\section*{Flux flow at finite vortex density: the first correction to the Bardeen--Stephen viscosity}

\subsection*{Problem}

A superconducting film lies in the $xy$ plane in a perpendicular magnetic induction $B\hat{\mathbf z}$, with $B>0$. SI units are used. The flux quantum is $\Phi_0=h/2e$ with $e>0$, the coherence length is $\xi$, the normal-state resistivity is $\rho_n=1/\sigma_n$, and the Ginzburg--Landau upper critical field is $B_{c2}=\Phi_0/(2\pi\xi^2)$. The vortices form a triangular lattice of spacing $L$ with one flux quantum per cell, so that the area of a cell is $A=\Phi_0/B=\sqrt3\,L^2/2$. Polar coordinates $(r,\varphi)$ are centred on one vortex at the instant considered, with $\varphi$ measured from the $x$ axis. Define
\begin{equation}
b=\frac{B}{B_{c2}},\qquad \alpha=\frac{\pi\xi^2}{A}=\frac b2 .
\label{eq:alpha}
\end{equation}
Here $\alpha$ is the fraction of the film covered by discs of radius $\xi$ around the vortices. Take $b<1$. Then $L^2=2\pi\xi^2/(\sqrt3\,\alpha)>4\xi^2$, and the discs do not overlap.

The following premises hold throughout.

\begin{description}
\item[P1.] Each core is a normal cylinder of radius $\xi$ at every field. Outside the cores the condensate is uniform, with London depth $\lambda$. Within the film nothing depends on $z$.

\item[P2.] The induction is uniform in space and constant in time; the magnetic field of the currents in the film is omitted.

\item[P3.] Outside the cores the supercurrent density $\mathbf j_s$, written as $\mathbf Q=\mu_0\lambda^2\mathbf j_s$, is that of point vortices at the core centres $\mathbf r_i$, and the electric field follows from the first London equation:
\begin{equation}
(\nabla\times\mathbf Q)_z=\Phi_0\sum_i\delta^{(2)}(\mathbf r-\mathbf r_i)-B,\qquad
\nabla\cdot\mathbf Q=0,\qquad
\mathbf E=\frac{\partial\mathbf Q}{\partial t}.
\label{eq:london}
\end{equation}
For the lattice at rest, $\mathbf Q$ is the periodic solution with zero cell average.

\item[P4.] Under a transport current of mean density $j\hat{\mathbf y}$ the lattice moves rigidly, without pinning, at the constant velocity $\mathbf v=v\hat{\mathbf x}$. Its orientation relative to the $x$ axis is arbitrary. The electric field is calculated to first order in $v$. It is free of divergence inside a core, and its tangential component is continuous at the core boundary.

\item[P5.] The normal carriers have the conductivity $\sigma_n$ both inside and outside the cores. They produce heat at the rate $\sigma_nE^2$ per unit volume, and all the power supplied by the transport current goes into this heat.
\end{description}

The assumption to be examined is a further one.

\begin{description}
\item[D (dilute vortices).] Each vortex dissipates as if it were alone in an infinite film.
\end{description}

\begin{enumerate}
\item[(a)] Relate the flux-flow resistivity to the viscosity $\eta$ per unit length of vortex, without using D.
\item[(b)] Derive the Bardeen--Stephen viscosity and resistivity with D.
\item[(c)] Identify the steps at which D enters, and find the order of the terms it removes.
\item[(d)] Drop D and find the electric field of the moving lattice.
\item[(e)] Find the corrected viscosity and resistivity.
\item[(f)] Find how the heat is divided between the core and its surroundings.
\item[(g)] Evaluate the correction for a model amorphous film.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Mean field and power balance}

The pattern $\mathbf Q(\mathbf r-\mathbf vt)$ travels with the lattice, so that $\mathbf E=-v\,\partial_x\mathbf Q$ outside the cores. A change of the pattern proportional to $v$, such as that due to the transport current, changes $\mathbf E$ in second order. By P4 the static pattern is therefore to be used. Outside the cores \eqref{eq:london} gives $\partial_xQ_y=\partial_yQ_x-B$, and the two components of the field combine into
\begin{equation}
\mathbf E=Bv\,\hat{\mathbf y}-\nabla u,\qquad u=vQ_x\quad\text{outside the cores}.
\label{eq:u}
\end{equation}

Inside a core $\nabla\times\mathbf E=0$ by Faraday's law and P2, and $\nabla\cdot\mathbf E=0$ by P4. The field there has the same form $Bv\,\hat{\mathbf y}-\nabla u$, with a harmonic function $u$. Since the tangential field is continuous, the additive constant in $u$ can be chosen so that $u$ is continuous at the core boundary. The interior field is then fixed by the solution of a Dirichlet problem on a disc.

The function $u$ is continuous and periodic, so its gradient averages to zero over a cell. The mean electric field is
\begin{equation}
\langle\mathbf E\rangle=Bv\,\hat{\mathbf y}=\mathbf B\times\mathbf v .
\label{eq:mean}
\end{equation}

Let $W$ be the heat produced per unit time and per unit length of one vortex. It defines the viscosity through
\begin{equation}
W=\sigma_n\int_{\mathrm{cell}}E^2\,dS=\eta v^2 .
\label{eq:W}
\end{equation}
The transport current supplies the power $j\langle E_y\rangle A=j\Phi_0v$ per unit length to each cell. Equating this to $W$, as P5 requires, gives the balance between the Lorentz force and the viscous drag, and with \eqref{eq:mean} the flux-flow resistivity:
\begin{equation}
j\Phi_0=\eta v,\qquad
\rho_f=\frac{\langle E_y\rangle}{j}=\frac{B\Phi_0}{\eta}.
\label{eq:rhof}
\end{equation}

\subsubsection*{(b) The isolated vortex}

Under D, keep one delta function in \eqref{eq:london} and omit the uniform term $B$, both there and in \eqref{eq:u}. The solution that vanishes at infinity is
\begin{equation}
\mathbf Q=\frac{\Phi_0}{2\pi r}\,\hat{\boldsymbol\varphi}.
\label{eq:Q0}
\end{equation}
Introduce the field scale
\begin{equation}
E_0=\frac{\Phi_0v}{2\pi\xi^2}=B_{c2}v,\qquad\text{so that}\qquad Bv=2\alpha E_0 .
\label{eq:E0}
\end{equation}
Outside the core $u=vQ_x=-E_0\xi^2\sin\varphi/r$. The harmonic function inside with the same boundary values is $u=-E_0r\sin\varphi$. Hence $\mathbf E=-\nabla u$ is uniform in the core and dipolar around it:
\begin{equation}
\mathbf E=
\begin{cases}
E_0\,\hat{\mathbf y}, & r<\xi,\\[4pt]
\mathbf E_d\equiv E_0\dfrac{\xi^2}{r^2}\left(-\sin2\varphi\,\hat{\mathbf x}+\cos2\varphi\,\hat{\mathbf y}\right), & r>\xi .
\end{cases}
\label{eq:dipole}
\end{equation}

The core produces the heat
\begin{equation}
W_0=\sigma_n\pi\xi^2E_0^2=\frac{\Phi_0^2v^2}{4\pi\xi^2\rho_n}.
\label{eq:W0}
\end{equation}
The magnitude of the dipolar field does not depend on $\varphi$, and the surroundings produce
\begin{equation}
\sigma_n\int_\xi^\infty\frac{E_0^2\xi^4}{r^4}\,2\pi r\,dr=\sigma_n\pi\xi^2E_0^2=W_0 .
\label{eq:Wdip}
\end{equation}
The two contributions are equal. With $W=2W_0$, equations \eqref{eq:W} and \eqref{eq:rhof} give the Bardeen--Stephen results
\begin{equation}
\eta_0=\frac{\Phi_0^2}{2\pi\xi^2\rho_n}=\frac{\Phi_0B_{c2}}{\rho_n},\qquad
\rho_f^{(0)}=\rho_n\frac{B}{B_{c2}}.
\label{eq:BS}
\end{equation}

\subsubsection*{(c) Where the assumption enters}

Assumption D has been used twice. To find the order of the two effects, compare the cell with a disc of the same area. Its radius $R$ obeys $\pi R^2=A$, so that $\xi^2/R^2=\alpha$.

\emph{The range of integration.} The integral \eqref{eq:Wdip} runs to infinity, whereas the definition \eqref{eq:W} assigns one cell to each vortex. The part of the integral that lies beyond $R$ is
\begin{equation}
\sigma_n\int_R^\infty\frac{E_0^2\xi^4}{r^4}\,2\pi r\,dr=\frac{\xi^2}{R^2}\,W_0=\alpha W_0 .
\label{eq:tail}
\end{equation}

\emph{The flow pattern.} Equation \eqref{eq:Q0} omits the other vortices and the uniform induction. Average the resulting field \eqref{eq:dipole} over the disc of radius $R$. The dipolar part vanishes on integration over $\varphi$, and the core gives
\begin{equation}
\frac{\pi\xi^2E_0}{A}\,\hat{\mathbf y}=\alpha E_0\,\hat{\mathbf y}=\frac12Bv\,\hat{\mathbf y}.
\label{eq:half}
\end{equation}
This is half of the mean field \eqref{eq:mean}. The field of the isolated vortex thus lacks a contribution whose mean is $Bv/2$, which is the fraction $\alpha$ of the core field $E_0$.

Both omissions are of first order in $\alpha=B/2B_{c2}$. The first correction to \eqref{eq:BS} therefore requires that the range of integration and the flow pattern be corrected together.

\subsubsection*{(d) The field of the moving lattice}

The periodic solution of \eqref{eq:london} with zero average is unique. The difference of two solutions has neither curl nor divergence, so its Cartesian components are harmonic and periodic. They are then constant, and the constants vanish because the average does. A rotation by $60^\circ$ about a vortex maps the lattice onto itself and a solution onto a solution. It follows that $\mathbf Q$ is invariant under this rotation.

The disc $r<L$ contains no other vortex centre. In it, write
\begin{equation}
\mathbf Q=\left(\frac{\Phi_0}{2\pi r}-\frac{Br}{2}\right)\hat{\boldsymbol\varphi}+\nabla H .
\label{eq:Q}
\end{equation}
The first term in the bracket carries the delta function in the curl, and the second carries the uniform part $-B$. The remainder has neither curl nor divergence, so it is the gradient of a harmonic function $H$ that is regular at the origin. The sixfold symmetry restricts the angular orders in $H$ to multiples of six:
\begin{equation}
H=\frac{\Phi_0}{2\pi}\sum_{k=1}^\infty c_k\left(\frac rL\right)^{6k}\sin(6k\varphi+\gamma_k).
\label{eq:H}
\end{equation}
For a given orientation of the lattice, $L\mathbf Q/\Phi_0$ is a function of $\mathbf r/L$ alone. The amplitudes $c_k$ and phases $\gamma_k$ are therefore pure numbers independent of $B$.

Now form $u=vQ_x$. The derivative with respect to $x$ lowers the order of each harmonic by one,
\begin{equation}
\partial_x\left[r^n\sin(n\varphi+\gamma)\right]=n\,r^{n-1}\sin\left[(n-1)\varphi+\gamma\right],
\label{eq:lower}
\end{equation}
so that $H$ contributes
\begin{equation}
u_H=v\,\partial_xH=E_0\xi^2\sum_{k=1}^\infty 6k\,c_k\,\frac{r^{6k-1}}{L^{6k}}\,\sin\left[(6k-1)\varphi+\gamma_k\right].
\label{eq:uH}
\end{equation}
This series contains the angular orders $5,11,17,\dots$ and no term of order $1$. With $\hat\varphi_x=-\sin\varphi$ and $Bv/2=\alpha E_0$, the function $u$ between the central core and its neighbours is
\begin{equation}
u_{\mathrm{out}}=-E_0\left(\frac{\xi^2}{r}-\alpha r\right)\sin\varphi+u_H .
\label{eq:uout}
\end{equation}
Every term except the one in $1/r$ is already regular and harmonic in the core. As in (b), that term is matched by replacing $\xi^2/r$ with $r$, which gives
\begin{equation}
u_{\mathrm{in}}=-E_0(1-\alpha)\,r\sin\varphi+u_H .
\label{eq:uin}
\end{equation}
Inserting both into \eqref{eq:u}, with $Bv=2\alpha E_0$, yields
\begin{equation}
\mathbf E_{\mathrm{in}}=(1+\alpha)E_0\,\hat{\mathbf y}-\nabla u_H,\qquad
\mathbf E_{\mathrm{out}}=\mathbf E_d+\alpha E_0\,\hat{\mathbf y}-\nabla u_H .
\label{eq:Elattice}
\end{equation}
Compared with \eqref{eq:dipole}, the lattice adds the uniform field $\alpha E_0=Bv/2$ on both sides of the core boundary, together with the higher harmonics. The uniform field is the half of the mean field that was missing in \eqref{eq:half}.

\subsubsection*{(e) Corrected viscosity and resistivity}

Take the hexagonal cell centred on the vortex; it contains the whole core because $\xi<L/2$. Square \eqref{eq:u} and integrate over the cell. The cross term vanishes because $\nabla u$ has zero average, which leaves
\begin{equation}
\int_{\mathrm{cell}}E^2\,dS=(Bv)^2A+\int_{\mathrm{cell}}|\nabla u|^2\,dS .
\label{eq:split}
\end{equation}
With $Bv=2\alpha E_0$ and $A=\pi\xi^2/\alpha$, the first term equals $4\alpha\,\pi\xi^2E_0^2$.

For the second term, apply Green's first identity separately to the core and to the rest of the cell. The function $u$ is harmonic in each region. On opposite edges of the hexagon $u$ takes equal values and its outward normal derivative takes opposite values, so the edges contribute nothing in total. The circle $r=\xi$ remains:
\begin{equation}
\int_{\mathrm{cell}}|\nabla u|^2\,dS
=-\int_0^{2\pi}\Big[u\,\big(\partial_ru_{\mathrm{out}}-\partial_ru_{\mathrm{in}}\big)\Big]_{r=\xi}\,\xi\,d\varphi .
\label{eq:green}
\end{equation}
The series $u_H$ is the same on both sides and cancels from the jump in the derivative. From \eqref{eq:uout} and \eqref{eq:uin},
\begin{equation}
\big(\partial_ru_{\mathrm{out}}-\partial_ru_{\mathrm{in}}\big)_{r=\xi}
=\left[(1+\alpha)+(1-\alpha)\right]E_0\sin\varphi=2E_0\sin\varphi .
\label{eq:jump}
\end{equation}
Each harmonic of $u_H$ is orthogonal to $\sin\varphi$, so $u_H$ drops out of \eqref{eq:green} altogether. The remaining part of $u$ on the circle is $-E_0(1-\alpha)\xi\sin\varphi$, and
\begin{equation}
\int_{\mathrm{cell}}|\nabla u|^2\,dS=2(1-\alpha)\,\xi^2E_0^2\int_0^{2\pi}\sin^2\varphi\,d\varphi=2(1-\alpha)\,\pi\xi^2E_0^2 .
\label{eq:grad}
\end{equation}
Adding the two terms of \eqref{eq:split} and multiplying by $\sigma_n$ gives
\begin{equation}
W=\left[4\alpha+2(1-\alpha)\right]W_0=2(1+\alpha)W_0 .
\label{eq:Wtotal}
\end{equation}

The viscosity without assumption D is therefore
\begin{equation}
\boxed{\;\eta=\eta_0\left(1+\frac{B}{2B_{c2}}\right)=\frac{\Phi_0}{\rho_n}\left(B_{c2}+\frac B2\right)\;}
\label{eq:eta}
\end{equation}
and \eqref{eq:rhof} gives the resistivity
\begin{equation}
\boxed{\;\rho_f=\rho_n\,\frac{b}{1+b/2}=\rho_n\left[\frac{B}{B_{c2}}-\frac12\left(\frac{B}{B_{c2}}\right)^2+O(b^3)\right].\;}
\label{eq:rho}
\end{equation}
These results hold under P1--P5 for $0<b<1$, and they reduce to \eqref{eq:BS} as $b\to0$. Four consequences follow.

\begin{enumerate}
\item No expansion in $\alpha$ was made in reaching \eqref{eq:Wtotal}. Within the premises, the first correction to $\eta$ is also the last. Since the phases $\gamma_k$ have dropped out, it is the same for every orientation of the lattice.

\item The added viscosity $\eta-\eta_0=\Phi_0B/(2\rho_n)$ does not contain the core radius. In terms of the conductivity it is a constant:
\begin{equation}
\frac{1}{\rho_f}=\sigma_n\left(\frac{B_{c2}}{B}+\frac12\right).
\label{eq:sigma}
\end{equation}

\item If the resistivity \eqref{eq:rho} is interpreted with the dilute formula \eqref{eq:BS}, the critical field inferred from it is too large by $B/2$:
\begin{equation}
B_{\mathrm{app}}\equiv\frac{\rho_nB}{\rho_f}=B_{c2}+\frac B2 .
\label{eq:Bapp}
\end{equation}

\item As $b\to1$, equation \eqref{eq:rho} tends to $2\rho_n/3$ and not to $\rho_n$. Premise P1 keeps the core radius and the surrounding condensate fixed at every field, so $B_{c2}$ enters as the field scale set by $\xi$, and \eqref{eq:rho} contains no transition to the normal state.
\end{enumerate}

\subsubsection*{(f) Division of the heat}

Square the core field in \eqref{eq:Elattice} and integrate over $r<\xi$. The uniform field is the gradient of a harmonic of order $1$, and gradients of harmonics of different order are orthogonal on the disc. A single harmonic of amplitude $C$ and order $n$ contributes
\begin{equation}
\int_{r<\xi}\big|\nabla\left[Cr^n\sin(n\varphi+\gamma)\right]\big|^2\,dS=\pi nC^2\xi^{2n}.
\label{eq:norm}
\end{equation}
With the amplitudes in \eqref{eq:uH}, the heat produced in the core is
\begin{equation}
W_{\mathrm{in}}=W_0\left[(1+\alpha)^2+\Delta\right],\qquad
\Delta=\sum_{k=1}^\infty(6k-1)(6k\,c_k)^2\left(\frac\xi L\right)^{12k}.
\label{eq:Win}
\end{equation}
Because $(\xi/L)^2=\sqrt3\,\alpha/(2\pi)$, the series $\Delta$ starts at order $\alpha^6$. Subtraction from \eqref{eq:Wtotal} gives the heat produced outside the core and the share of the core:
\begin{equation}
W_{\mathrm{out}}=W_0\left(1-\alpha^2-\Delta\right),\qquad
\frac{W_{\mathrm{in}}}{W}=\frac{1+\alpha}{2}+O(\alpha^6).
\label{eq:share}
\end{equation}
The equal division found in (b) is thus the limit $\alpha\to0$. The whole first-order correction $2\alpha W_0$ arises in the core, from the cross term between $E_0$ and the added uniform field.

The disc of radius $R$ from (c) shows why the outer heat has no first-order term. Omit $u_H$ and integrate the square of $\mathbf E_d+\alpha E_0\hat{\mathbf y}$ over $\xi<r<R$. By \eqref{eq:tail} the dipolar field gives $(1-\alpha)W_0$. The uniform field acts on the area $\pi\xi^2(1-\alpha)/\alpha$ and gives $\alpha(1-\alpha)W_0$. The cross term vanishes on integration over $\varphi$. The sum is
\begin{equation}
(1-\alpha)W_0+\alpha(1-\alpha)W_0=(1-\alpha^2)W_0 ,
\label{eq:disc}
\end{equation}
in agreement with \eqref{eq:share} apart from $\Delta$. To first order, the heat lost by cutting off the dipolar field is restored by the uniform field.

The field at the centre of the core follows from the force balance. Equations \eqref{eq:rhof} and \eqref{eq:eta} give the velocity, and $\nabla u_H$ vanishes at $r=0$, so that
\begin{equation}
v=\frac{j\rho_n}{B_{c2}(1+\alpha)},\qquad
E_{\mathrm{in}}(0)=(1+\alpha)B_{c2}v=\rho_nj .
\label{eq:v}
\end{equation}
The normal current density at the centre of the core equals the transport current density at every field. At a given current, the lattice moves more slowly than an isolated vortex by the factor $1/(1+\alpha)$, and this offsets the increase of the core field at a given velocity.

\subsubsection*{(g) Size of the correction in a model amorphous film}

Take a model film, as a stand-in for amorphous Nb$_3$Ge or an amorphous silicide, with the assumed parameters $\xi=7$~nm and $\rho_n=2000$~n$\Omega$\,m. All the numbers below belong to this model and not to a particular material. The field scale and the dilute viscosity \eqref{eq:BS} are
\begin{equation}
B_{c2}=6.72\ \mathrm{T},\qquad
\eta_0=6.94\ \mathrm{nN\,s\,m^{-2}}.
\label{eq:numbers}
\end{equation}

By \eqref{eq:eta} the relative increase of the viscosity is $\alpha$. By \eqref{eq:rho} the relative decrease of the resistivity is
\begin{equation}
p=1-\frac{\rho_f}{\rho_f^{(0)}}=\frac{\alpha}{1+\alpha}.
\label{eq:p}
\end{equation}
Neither depends on $\rho_n$ or on the thickness of the film. The table gives the values at four fields, all of which satisfy $B<B_{c2}$ and $L>2\xi$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$B$ (T) & $L$ (nm) & $\alpha$ (\%) & $\rho_f^{(0)}$ (n$\Omega$\,m) & $\rho_f$ (n$\Omega$\,m) & $p$ (\%)\\
\hline
0.1 & 155 & 0.744 & 29.8 & 29.6 & 0.739\\
0.5 & 69.1 & 3.72 & 149 & 144 & 3.59\\
1 & 48.9 & 7.44 & 298 & 277 & 6.93\\
3 & 28.2 & 22.3 & 893 & 730 & 18.3\\
\hline
\end{tabular}
\end{center}

At $B=1$~T the viscosity is $7.46$~nN\,s\,m$^{-2}$, and the apparent critical field \eqref{eq:Bapp} is $7.22$~T. With the terms of order $\alpha^6$ in \eqref{eq:share} omitted, the core produces $53.7$\% of the heat at this field and $61.2$\% at $3$~T.

For a transport current density $j=10$~A\,mm$^{-2}$ at $1$~T, equation \eqref{eq:v} gives $v=2.77$~m\,s$^{-1}$, against $2.98$~m\,s$^{-1}$ under assumption D. The field at the centre of the core is $\rho_nj=20.0$~V\,m$^{-1}$. Of this, $E_0=18.6$~V\,m$^{-1}$ comes from the vortex itself and $Bv/2=1.4$~V\,m$^{-1}$ from the uniform field that D omits.

The decrease $p$ grows monotonically with $B$. Solving \eqref{eq:p} for the field at which it reaches a chosen value gives
\begin{equation}
B_p=\frac{2p}{1-p}\,B_{c2}.
\label{eq:Bp}
\end{equation}
In the model film, dropping assumption D lowers the flux-flow resistivity by less than 1\% at fields below $0.136$~T, and by more than 10\% at fields between $1.49$~T and $B_{c2}$.

How far does the resistivity fall below the Bardeen--Stephen line over the whole range $0<B<B_{c2}$? The figure compares $\rho_f$ from \eqref{eq:rho} with $\rho_f^{(0)}$ from \eqref{eq:BS} for the model film, with $\xi=7$~nm and $\rho_n=2000$~n$\Omega$\,m; the vertical line marks the field at which $p$ reaches 10\%. The two curves start with the same slope, but as $B\to B_{c2}$ the dilute result rises to $\rho_n$, whereas the lattice result bends towards $2\rho_n/3$, a limit that rests on P1 and contains no transition to the normal state.

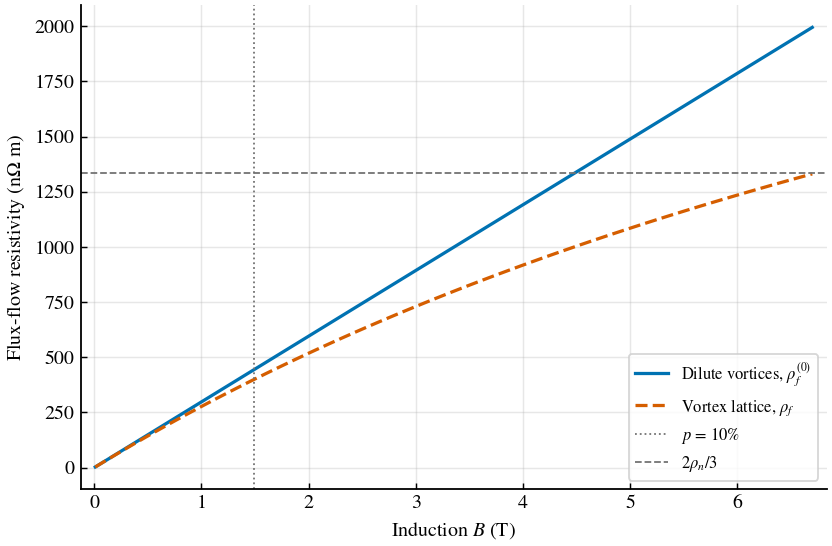

